\section*{Spin-vibronic coupling through an intermediate triplet}

A singlet $S_1$ can reach a triplet $T_1$ even when the spin-orbit element between the two electronic states is zero. Spin-orbit coupling links $S_1$ to a second triplet $T_2$, and a vibration links $T_2$ to $T_1$. This tutorial derives the matrix element of the combined path. It then divides the element into a part from the variation of the electronic state with nuclear position (the Herzberg--Teller part) and a part from the nuclear kinetic energy (the non-adiabatic part).

\subsection*{1. Premises and conventions}

The model has three electronic states that do not depend on the nuclear position (diabatic states), with energies $E_S$, $E_1$ and $E_2$ for $S_1$, $T_1$ and $T_2$. One spin component of each triplet is kept. One vibrational mode of angular frequency $\omega$ is described by the dimensionless coordinate $Q=\sqrt{M\omega/\hbar}\,q$, where $q$ is the displacement and $M$ the mode mass. Its Hamiltonian is
\begin{equation}
h=\frac{\hbar\omega}{2}\left(-\partial_Q^2+Q^2\right),\qquad
h|v\rangle=\hbar\omega\left(v+\tfrac12\right)|v\rangle .
\end{equation}
The premises are:
\begin{itemize}
\item The mode has the same frequency and the same equilibrium position in all three states.
\item The triplets are coupled by $\lambda Q$, which is linear in $Q$ and does not act on spin.
\item The spin-orbit operator couples $S_1$ to $T_2$ with a constant $V$. Its element between $S_1$ and $T_1$ is zero.
\item $V$ and $\lambda$ are real and are kept to first order each.
\item The gap $\Delta=E_2-E_1$ is positive and is not an integer multiple of $\hbar\omega$.
\end{itemize}
The last premise keeps the uncoupled levels of $T_1$ and $T_2$ from coinciding, so that non-degenerate perturbation theory applies to the triplets. The total Hamiltonian is $H=H_0+H_{\mathrm{vib}}+H_{\mathrm{SO}}$ with
\begin{align}
H_0&=\sum_{k=S,1,2}|k\rangle\left(E_k+h\right)\langle k|,\\
H_{\mathrm{vib}}&=\lambda Q\left(|T_2\rangle\langle T_1|+|T_1\rangle\langle T_2|\right),\\
H_{\mathrm{SO}}&=V\left(|T_2\rangle\langle S_1|+|S_1\rangle\langle T_2|\right),
\end{align}
where $|S\rangle$, $|1\rangle$ and $|2\rangle$ stand for $|S_1\rangle$, $|T_1\rangle$ and $|T_2\rangle$.

\subsection*{2. Two oscillator relations}

With the ladder operators $a$ and $a^\dagger$, the coordinate is $Q=(a+a^\dagger)/\sqrt2$. Therefore
\begin{equation}
\langle v+1|Q|v\rangle=\sqrt{\frac{v+1}{2}},\qquad
\langle v-1|Q|v\rangle=\sqrt{\frac{v}{2}},
\end{equation}
and all other elements of $Q$ vanish. Define $s=v'-v$, which equals $+1$ or $-1$ for the elements that remain.

The derivative follows from a commutator. For any smooth function $f$, $\partial_Q^2(Qf)=Q\,\partial_Q^2f+2\,\partial_Qf$, so
\begin{equation}
[h,Q]=-\hbar\omega\,\partial_Q .
\end{equation}
Taking the element between $\langle v'|$ and $|v\rangle$ gives $\hbar\omega(v'-v)\langle v'|Q|v\rangle$ on the left. Hence
\begin{equation}
\langle v'|\partial_Q|v\rangle=-s\,\langle v'|Q|v\rangle .
\end{equation}
Exchanging the two levels reverses the sign of $s$, while the element of $Q$ is symmetric:
\begin{equation}
\langle v|\partial_Q|v'\rangle=+s\,\langle v'|Q|v\rangle .
\end{equation}

\subsection*{3. The coupling element in the diabatic basis}

First solve the triplet problem $H_0+H_{\mathrm{vib}}$. The state that starts as $|T_1\rangle|v'\rangle$ becomes, to first order in $\lambda$,
\begin{equation}
|\Psi_{v'}\rangle=|T_1\rangle|v'\rangle+\sum_u
\frac{\lambda\langle u|Q|v'\rangle}{E_1+v'\hbar\omega-E_2-u\hbar\omega}\,|T_2\rangle|u\rangle .
\end{equation}
The zero-point energies have cancelled in the denominator.

Now apply the spin-orbit operator to the singlet level $|S_1\rangle|v\rangle$. Since $V$ does not depend on $Q$, the result is $V|T_2\rangle|v\rangle$, with the vibrational level unchanged. The overlap with $\langle\Psi_{v'}|$ selects the term $u=v$, whose denominator is $-(\Delta-s\hbar\omega)$. The coupling element is therefore
\begin{equation}
K_{v'v}=\langle\Psi_{v'}|H_{\mathrm{SO}}|S_1,v\rangle
=-\frac{V\lambda\,\langle v'|Q|v\rangle}{\Delta-s\hbar\omega}.
\end{equation}
Written out for the two cases,
\begin{align}
K_{v+1,v}&=-\frac{V\lambda}{\Delta-\hbar\omega}\sqrt{\frac{v+1}{2}},\\
K_{v-1,v}&=-\frac{V\lambda}{\Delta+\hbar\omega}\sqrt{\frac{v}{2}} .
\end{align}

The gap $\Delta$ in these formulas runs from $T_1$ to $T_2$. Its relation to the singlet energy appears at resonance. If $E_S+v\hbar\omega=E_1+v'\hbar\omega$, then
\begin{equation}
\Delta-s\hbar\omega=E_2-E_1-(v'-v)\hbar\omega=E_2-E_S .
\end{equation}
The element then takes the form of the second-order path $S_1\to T_2\to T_1$, namely $V\lambda\langle v'|Q|v\rangle/(E_S-E_2)$. The quantum $\hbar\omega$ must not be subtracted a second time when the denominator is written with $E_S$.

\subsection*{4. Adiabatic triplet states}

Adiabatic states diagonalise the electronic triplet matrix at each fixed $Q$. With $T_1$ first and $E_1$ as the zero of energy, the part of this matrix beyond the common oscillator potential is
\begin{equation}
\begin{pmatrix}0&\lambda Q\\ \lambda Q&\Delta\end{pmatrix}.
\end{equation}
Take the rotated states
\begin{align}
|T_1(Q)\rangle&=\cos\theta\,|T_1\rangle-\sin\theta\,|T_2\rangle,\\
|T_2(Q)\rangle&=\sin\theta\,|T_1\rangle+\cos\theta\,|T_2\rangle .
\end{align}
The off-diagonal element between them is $\lambda Q\cos2\theta-\tfrac12\Delta\sin2\theta$. It vanishes for
\begin{equation}
\tan2\theta=\frac{2\lambda Q}{\Delta},\qquad
\theta=\frac{\lambda Q}{\Delta}+O(\lambda^3).
\end{equation}
The two electronic energies are $\tfrac12\Delta\mp\tfrac12\sqrt{\Delta^2+4\lambda^2Q^2}$. They differ from $0$ and $\Delta$ by terms of order $\lambda^2$, so the oscillator functions $|v\rangle$ remain valid to first order in $\lambda$.

\subsection*{5. The Herzberg--Teller part}

The spin-orbit element between $S_1$ and the adiabatic state $T_1(Q)$ is
\begin{equation}
\langle T_1(Q)|H_{\mathrm{SO}}|S_1\rangle=-V\sin\theta
=-\frac{V\lambda}{\Delta}\,Q+O(\lambda^3).
\end{equation}
Between vibrational levels this gives
\begin{equation}
K^{\mathrm{HT}}_{v'v}=-\frac{V\lambda}{\Delta}\,\langle v'|Q|v\rangle .
\end{equation}
This part contains no vibrational quantum in its denominator, because the electronic states were found at fixed nuclei.

\subsection*{6. The non-adiabatic part}

The nuclear kinetic energy $-\tfrac12\hbar\omega\,\partial_Q^2$ also differentiates the adiabatic electronic states. Direct differentiation gives
\begin{equation}
\partial_Q|T_1(Q)\rangle=-\theta'\,|T_2(Q)\rangle,\qquad
\theta'=\frac{\lambda\Delta}{\Delta^2+4\lambda^2Q^2}.
\end{equation}
Let the kinetic energy act on $|T_1(Q)\rangle\chi(Q)$ and project on $\langle T_2(Q)|$. The product rule yields the operator
\begin{equation}
\Lambda_{21}=\frac{\hbar\omega}{2}\left(2\theta'\partial_Q+\theta''\right)
=\hbar\omega\,\frac{\lambda}{\Delta}\,\partial_Q+O(\lambda^3),
\end{equation}
since $\theta'=\lambda/\Delta+O(\lambda^3)$ and $\theta''=O(\lambda^3)$.

This operator mixes $|T_2(Q)\rangle|v\rangle$ into $|T_1(Q)\rangle|v'\rangle$. First-order perturbation theory gives the amplitude
\begin{equation}
b_v=\frac{\langle v|\Lambda_{21}|v'\rangle}{-(\Delta-s\hbar\omega)}
=-\frac{s\hbar\omega\,\lambda\,\langle v'|Q|v\rangle}{\Delta(\Delta-s\hbar\omega)},
\end{equation}
where the second step uses $\langle v|\partial_Q|v'\rangle=s\langle v'|Q|v\rangle$. The admixed state couples to $S_1$ with $V\cos\theta=V+O(\lambda^2)$. The non-adiabatic part is therefore
\begin{equation}
K^{\mathrm{NA}}_{v'v}=Vb_v
=K^{\mathrm{HT}}_{v'v}\,\frac{s\hbar\omega}{\Delta-s\hbar\omega}.
\end{equation}

Adding the two parts restores the diabatic result:
\begin{equation}
K^{\mathrm{HT}}_{v'v}+K^{\mathrm{NA}}_{v'v}
=-\frac{V\lambda\langle v'|Q|v\rangle}{\Delta}\,
\frac{\Delta}{\Delta-s\hbar\omega}=K_{v'v}.
\end{equation}

For $\hbar\omega\ll\Delta$ the ratio of the parts is
\begin{equation}
\frac{K^{\mathrm{NA}}_{v'v}}{K^{\mathrm{HT}}_{v'v}}
=s\,\frac{\hbar\omega}{\Delta}+O\!\left(\frac{\hbar^2\omega^2}{\Delta^2}\right).
\end{equation}
The non-adiabatic part is then smaller by the factor $\hbar\omega/\Delta$. For $\Delta>\hbar\omega$ it adds to the Herzberg--Teller part when the triplet gains a quantum ($s=+1$), and it opposes that part when a quantum is lost ($s=-1$). For $s=+1$ it is the smaller part if $\Delta>2\hbar\omega$.

\subsection*{7. Meaning of the element at resonance}

Let the singlet level $|S_1,v\rangle$ coincide in energy with $|\Psi_{v'}\rangle$, and let all levels outside the pair be separated from it by much more than their couplings to it. Within the pair,
\begin{equation}
H_{\mathrm{pair}}=\begin{pmatrix}E&K_{v'v}\\K_{v'v}&E\end{pmatrix},
\end{equation}
whose eigenvalues are $E\pm K_{v'v}$. The splitting is $2|K_{v'v}|$. A system prepared in $|S_1,v\rangle$ has the triplet population $\sin^2(K_{v'v}t/\hbar)$ and reaches full transfer first at
\begin{equation}
t_{\mathrm{full}}=\frac{\pi\hbar}{2|K_{v'v}|}.
\end{equation}

\subsection*{8. Numerical illustration: a model with the states of benzophenone}

Take a three-state model labelled by the $S_1$, $T_2$ and $T_1$ states of benzophenone. All its parameters are assumed, so the results belong to the model: $\hbar\omega=$ 100~meV, $\Delta=$ 250~meV, $\lambda=$ 10~meV and $V=$ 1~meV.

Compare $v=0\to v'=1$ with $v=1\to v'=0$. Both have $\langle v'|Q|v\rangle=1/\sqrt2$, so their Herzberg--Teller parts are equal. The formulas of Sections 3, 5 and 6 give, in meV:

\begin{center}
\begin{tabular}{lccc}
Levels & $K^{\mathrm{HT}}$ & $K^{\mathrm{NA}}$ & $K$ \\
\hline
$0\to1$ & −0.0283 & −0.0189 & −0.0471 \\
$1\to0$ & −0.0283 & 0.00808 & −0.0202
\end{tabular}
\end{center}

For $0\to1$ the ratio $K^{\mathrm{NA}}/K^{\mathrm{HT}}$ is 0.667, and for $1\to0$ it is −0.286. The squared element for $0\to1$ is 2.78 times the value from the Herzberg--Teller part alone. The amplitude of $T_2$ in the triplet state $v'=1$ that enters this element has the magnitude 0.0471, which is below one tenth.

The coupling grows in magnitude with the vibrational quantum for $0\to1$ and shrinks for $1\to0$, while the Herzberg--Teller part stays constant and meets both curves as $\hbar\omega\to0$. Plotted against $\hbar\omega$ are the first-order magnitudes $|K|$ for the two cases and their common $|K^{\mathrm{HT}}|$, with $\Delta=$ 250~meV, $\lambda=$ 10~meV and $V=$ 1~meV held fixed. The isolated points where $\Delta$ is an integer multiple of $\hbar\omega$ are excluded by the premises.

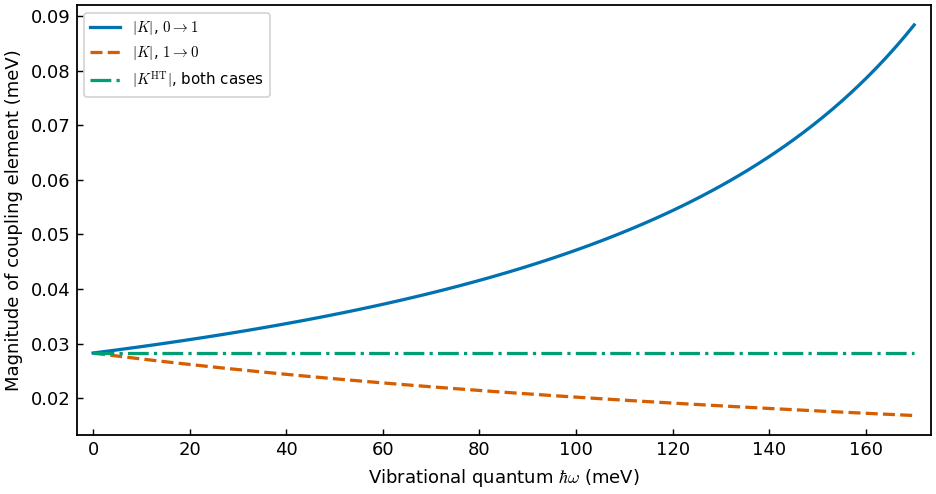

A direct diagonalisation tests the $0\to1$ element. Keep ten oscillator levels in each electronic state and place $|S_1,0\rangle$ on the triplet level $v'=1$, which requires $E_S-E_1=$ 99.4~meV. The two resonant levels of the full matrix are then split by 0.0940~meV. The formula $2|K_{10}|$ gives 0.0943~meV, in agreement within one per cent. For this isolated resonant pair, the first full transfer from $S_1$ to the triplet takes $t_{\mathrm{full}}=$ 21.9~ps.